# Surface fraction enclosed by stacking faults on (001) silicon

## Setting up

My layer is diamond-cubic silicon on (001), with the interface at height $z=0$ and a flat surface at $z=t$. I put $x$ and $y$ along $[100]$ and $[010]$. The quantity I want is the expected fraction $\phi(t)$ of the surface area that lies inside at least one stacking-fault outline. Its complement $u=1-\phi$ is the clear fraction.

The premises shared by all that follows are these.

- Nuclei are points of two independent, uniform Poisson populations: $N_s$ per unit area of interface, and $N_v$ per unit volume of layer.
- Each nucleus starts a complete fault, bounded by the four $\{111\}$ planes that pass through it and open towards the surface.
- A fault keeps these four planes up to the surface, whatever other faults it meets.

For a nucleus at $(x_0,y_0,z_0)$ the four planes are

$$\pm(x-x_0)\pm(y-y_0)=z-z_0 ,$$

with all four sign choices. They enclose the inverted pyramid

$$|x-x_0|+|y-y_0|\le z-z_0 . \tag{1}$$

The claim I derive twice is

$$\boxed{\;\phi(t)=1-\exp\!\left(-2N_st^2-\tfrac23N_vt^3\right)\;} \tag{2}$$

## Route A: look down from one surface point

Here I fix a point of the finished surface and ask which nuclei could have enclosed it. Growth history plays no part.

**The region that matters.** Let the point be $P=(0,0,t)$, and let a nucleus lie at depth $d=t-z_0$ below the surface. By (1) it encloses $P$ if

$$|x_0|+|y_0|\le d .$$

At depth $d$ the nuclei that matter therefore fill a square centred under $P$, with its corners at distance $d$ along the $\langle100\rangle$ directions. One quadrant of it is a right triangle with both legs equal to $d$, so the area is

$$a(d)=4\int_0^d(d-x)\,dx=2d^2 . \tag{3}$$

**Interface nuclei.** I draw a square window of area $A\ge2t^2$ on the interface, centred under $P$ and with sides along $\langle110\rangle$. It contains the whole square $a(t)$, so nuclei outside it cannot enclose $P$.

The number $n$ of interface nuclei in the window is Poisson distributed with mean $m=N_sA$. Given $n$, their positions are independent and uniform in the window. Each one encloses $P$ with probability

$$q=\frac{2t^2}{A},$$

and all $n$ miss it with probability $(1-q)^n$. Averaging over $n$ gives

$$\sum_{n=0}^{\infty}e^{-m}\frac{m^n}{n!}(1-q)^n=e^{-m}e^{m(1-q)}=e^{-mq}. \tag{4}$$

The window area cancels in $mq=2N_st^2$. The probability that no interface nucleus encloses $P$ is thus $e^{-2N_st^2}$.

**Volume nuclei.** I extend the window up through the layer as a column of volume $At$. The number of volume nuclei in it is Poisson distributed with mean $m'=N_vAt$. Given the number, each nucleus has a depth uniform between $0$ and $t$ and a lateral position uniform in the window. One such nucleus encloses $P$ with probability

$$q'=\frac1t\int_0^t\frac{2d^2}{A}\,dd=\frac{2t^2}{3A}. \tag{5}$$

The sum (4) applies again with $m'$ and $q'$, and $m'q'=\frac23N_vt^3$.

**Joining the two.** The populations are independent, so the probability that $P$ stays clear is the product

$$u(t)=e^{-2N_st^2}\,e^{-\frac23N_vt^3}. \tag{6}$$

Both densities are uniform, so this probability is the same at every surface point. The expected clear area is its integral over the surface, and the expected clear fraction equals $u(t)$. Taking $\phi=1-u$ gives (2).

## Route B: follow the fault edges upwards

Now I let the surface rise and keep an account of the clear area lost as the outlines spread. This route uses edge lengths and a differential equation, and it needs neither the window nor the sum (4).

**How fast an edge moves.** A $\{111\}$ plane makes an angle $\theta$ with (001), where

$$\cos\theta=\frac{[111]\cdot[001]}{\sqrt3}=\frac1{\sqrt3},\qquad \tan\theta=\sqrt2 .$$

When the surface rises by $dz$, each edge moves outwards, perpendicular to itself, by

$$\frac{dz}{\tan\theta}=\frac{dz}{\sqrt2}. \tag{7}$$

Two opposite edges separate by $\sqrt2\,dz$. A fault that has grown through a height $d$ thus has side $\sqrt2\,d$ and perimeter $4\sqrt2\,d$.

**Total edge length.** Let $\Lambda(z)$ be the expected length of all outlines per unit area when the surface stands at height $z$. I include the parts that lie inside other faults. Interface faults have grown through $z$, and volume faults nucleated at height $s$ have grown through $z-s$. Therefore

$$\Lambda(z)=4\sqrt2\,N_sz+\int_0^z4\sqrt2\,N_v(z-s)\,ds=4\sqrt2\,N_sz+2\sqrt2\,N_vz^2 . \tag{8}$$

**Exposed edge length.** An edge converts clear surface where it borders clear surface. I pick one nucleus and a point on its outline. By the Slivnyak–Mecke theorem, the other nuclei of a Poisson population, seen from a chosen nucleus, have the same law as the full population. The other faults hence leave the chosen edge point clear with probability $u(z)$. The expected exposed edge length per unit area is

$$\Lambda_{\rm exp}(z)=u(z)\,\Lambda(z). \tag{9}$$

**Balance.** During a rise $dz$ the exposed edges sweep an area $\Lambda_{\rm exp}\,dz/\sqrt2$ per unit area. Corners, and places where strips swept by different faults overlap, change this at order $dz^2$. Faults born during the rise number $N_v\,dz$ per unit area and cover at most $2\,dz^2$ each, which is a contribution of order $dz^3$. Dividing by $dz$ and letting $dz\to0$ leaves

$$\frac{du}{dz}=-\frac{u\,\Lambda}{\sqrt2}=-\left(4N_sz+2N_vz^2\right)u . \tag{10}$$

At $z=0$ every outline has zero area, so $u(0)=1$. Separating the variables gives

$$\ln u(t)=-\int_0^t\left(4N_sz+2N_vz^2\right)dz=-2N_st^2-\tfrac23N_vt^3 , \tag{11}$$

and $\phi=1-u$ is again (2).

## What each route assumes

Both routes use the shared premises: Poisson nuclei, complete faults and a flat (001) surface. They spend them differently.

**Route A** needs the area $a(d)$ that a fault encloses at the final surface, as a function of the depth of its nucleus. It doesn't ask how the outline reached that size. For another outline of fixed shape and orientation, the same steps give

$$\phi=1-\exp\!\left[-N_sa(t)-N_v\int_0^ta(d)\,dd\right].$$

From the Poisson law it takes two facts: the distribution of the number in a window, and the independent uniform positions given that number. Uniformity of $N_v$ with height enters in (5). If $N_v$ depends on height, I divide the layer into thin slices, apply (4) to each, and replace $N_v\int a(d)\,dd$ by $\int N_v(t-d)\,a(d)\,dd$.

**Route B** needs the outline at every height between $0$ and $t$. It assumes that

- each fault starts with zero area,
- its edges move outwards continuously at the rate (7),
- the other faults are distributed around a chosen nucleus as they are around an arbitrary point.

The third item carries (9), and here the Poisson law enters through the Slivnyak–Mecke theorem. Lateral uniformity enters too, since one value $u(z)$ serves for all edges at height $z$.

**Where independence enters.** Suppose that interface nuclei came in coincident pairs, with the same total density $N_s$ and with the pairs themselves Poisson distributed. Two coincident faults enclose the area of one. The density of distinct outlines would be $N_s/2$, and the interface exponent would fall from $2N_st^2$ to $N_st^2$. The density alone thus doesn't fix $\phi$; the arrangement of the nuclei is a premise of its own.

## Numbers for the layer

I take $t$ = 1000 nm and $N_s$ = 10⁶ cm⁻². For the volume nuclei I use an assumed density $N_v$ = 10¹⁰ cm⁻³, so results that contain $N_v$ belong to this model layer. I write

$$\alpha=2N_st^2,\qquad \beta=\tfrac23N_vt^3,\qquad \mu=\alpha+\beta .$$

The side of an interface fault at the surface is $\sqrt2\,t$ = 1414 nm, and its area is 2.00 × 10⁻⁸ cm². The exponents are $\alpha$ = 0.0200 and $\beta$ = 0.00667.

With interface faults alone, the enclosed surface fraction is 1.98 %. With both populations it is 2.63 %. If the interface nuclei came in coincident pairs and there were no volume nuclei, it would be 0.995 %.

Keeping both densities and changing the thickness gives:

| Thickness (nm) | $2N_st^2$ | $\frac23N_vt^3$ | Enclosed surface (%) |
|---:|---:|---:|---:|
| 500 | 0.00500 | 8.33 × 10⁻⁴ | 0.582 |
| 1000 | 0.0200 | 0.00667 | 2.63 |
| 2000 | 0.0800 | 0.0533 | 12.5 |
| 4000 | 0.320 | 0.427 | 52.6 |

The two exponents are equal at $t=3N_s/N_v$, here 3000 nm. Below this thickness the interface term is the larger, and above it the volume term is.

Interface faults alone enclose more of the surface than volume faults alone up to the marked thickness, and less beyond it, as the plot of enclosed fraction against $t$ shows for fixed $N_s$ = 10⁶ cm⁻² and $N_v$ = 10¹⁰ cm⁻³. The curve for both populations together lies above either one.

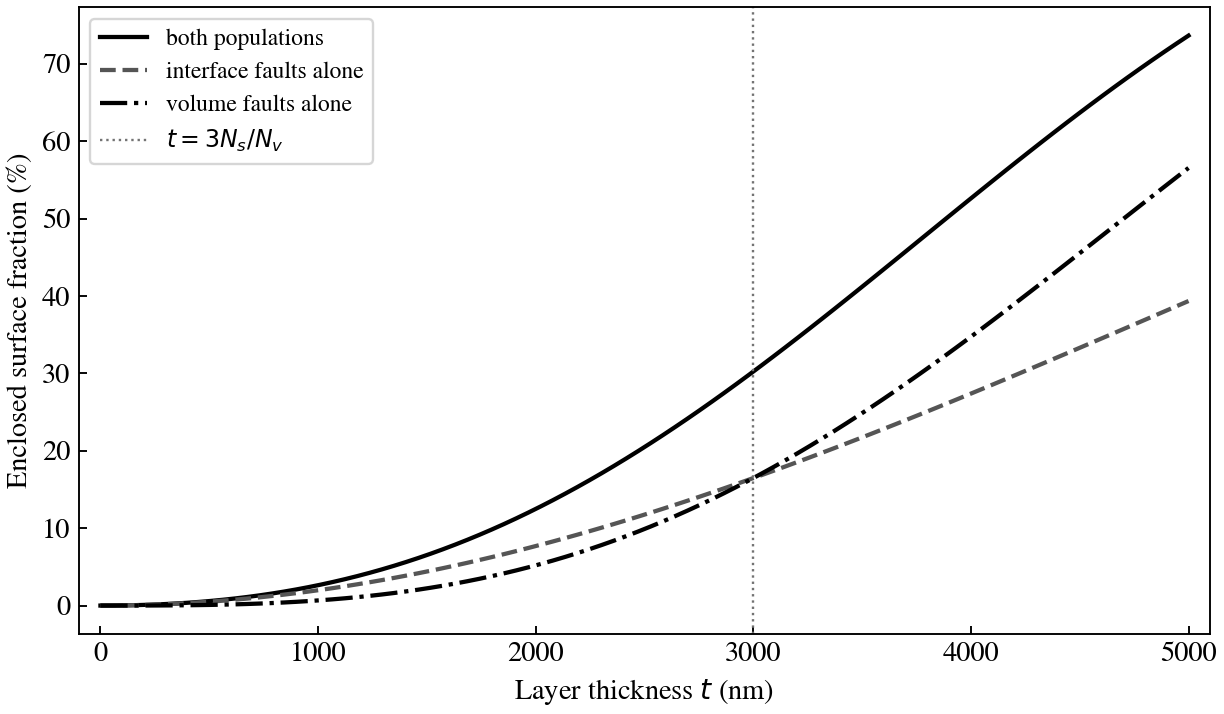

For a limit $\phi_{\max}$ = 0.05 on the enclosed fraction, I solve

$$2N_st^2+\tfrac23N_vt^3=-\ln(1-\phi_{\max}) .$$

The left side increases with $t$, so there is one positive root. It lies at 1333 nm.

**Adding up areas.** The sum of all fault areas per unit surface area is $\mu$, with overlaps counted repeatedly. Since $1-s<e^{-s}<1$ for $s>0$, integrating from $0$ to $\mu$ gives

$$\mu-\frac{\mu^2}{2}<1-e^{-\mu}<\mu .$$

The plain sum thus overstates $\phi$, by less than $\mu^2/2$. For this layer the sum is 2.67 %, and the excess over $\phi$ is 0.0352 percentage points.

## Surface fraction and layer fraction

A horizontal cut at height $z$ meets the faults whose nuclei lie below it. The enclosed fraction of that cut is $\phi(z)$, so the enclosed fraction of the layer's *volume* is the average

$$\bar\phi=\frac1t\int_0^t\phi(z)\,dz=1-\int_0^1e^{-\alpha w^2-\beta w^3}\,dw . \tag{12}$$

Because $\phi(z)$ increases with height, $\bar\phi<\phi(t)$. The model layer has 0.827 % of its volume enclosed, against 2.63 % of its surface.

## If enclosed material cannot nucleate new faults

I now drop one freedom: a volume nucleus that falls inside an existing fault is suppressed. Let nucleus 1 lie inside the pyramid of nucleus 0, and let a point $(x,y,z)$ lie inside the pyramid of nucleus 1. Then

$$|x_1-x_0|+|y_1-y_0|\le z_1-z_0,\qquad |x-x_1|+|y-y_1|\le z-z_1 .$$

Adding these and using the triangle inequality gives

$$|x-x_0|+|y-y_0|\le z-z_0 .$$

The later pyramid lies wholly inside the earlier one. Suppressing it leaves the union of all faults unchanged, and (2) stands.

What changes is the meaning of $N_v$: it's now the density of nucleation *attempts*. An attempt at height $z$ succeeds with probability $u(z)$, so the number of volume faults born per unit area is

$$N_v\int_0^tu(z)\,dz=N_vt\,(1-\bar\phi). \tag{13}$$

For the model layer this is 9.917 × 10⁵ cm⁻², against 1.000 × 10⁶ cm⁻² attempts. A count of born faults must be corrected by the factor $1/(1-\bar\phi)$ before it is used as $N_vt$ in (2).

## Scatter between fields of view

Equation (2) gives an expectation. To see how far one field may stray from it, I set $N_v=0$ and take a field of area $B$.

Two surface points separated by $\xi$ and $\eta$ along the two $\langle110\rangle$ directions have squares of side $\ell=\sqrt2\,t$ beneath them. For $|\xi|,|\eta|\le\ell$ these overlap in the area

$$O=(\ell-|\xi|)(\ell-|\eta|),$$

and otherwise $O=0$. Both points are clear if the union of the squares, of area $2\ell^2-O$, holds no nucleus. The argument leading to (4) gives this event the probability $e^{-N_s(2\ell^2-O)}$. With $N_s\ell^2=\alpha$, the covariance of the two clear states is

$$C=e^{-2\alpha}\left(e^{N_sO}-1\right)\ge0 .$$

The variance of the enclosed fraction in the field is the double integral of $C$ over all pairs of points in it, divided by $B^2$. Extending the integral over the second point to the whole plane can increase it, since $C\ge0$. With $p=1-|\xi|/\ell$ and $g=1-|\eta|/\ell$ this yields

$$\operatorname{Var}\phi_B\le\frac{8t^2}{B}\,e^{-2\alpha}J,\qquad J=\int_0^1\!\!\int_0^1\left(e^{\alpha pg}-1\right)dp\,dg=\sum_{k=1}^{\infty}\frac{\alpha^k}{k!\,(k+1)^2}. \tag{14}$$

For a square field of side 0.01 cm, the standard deviation is at most 0.196 percentage points, around the expected 1.98 % for interface faults alone. The bound falls as $B^{-1/2}$, so halving it takes a field of four times the area.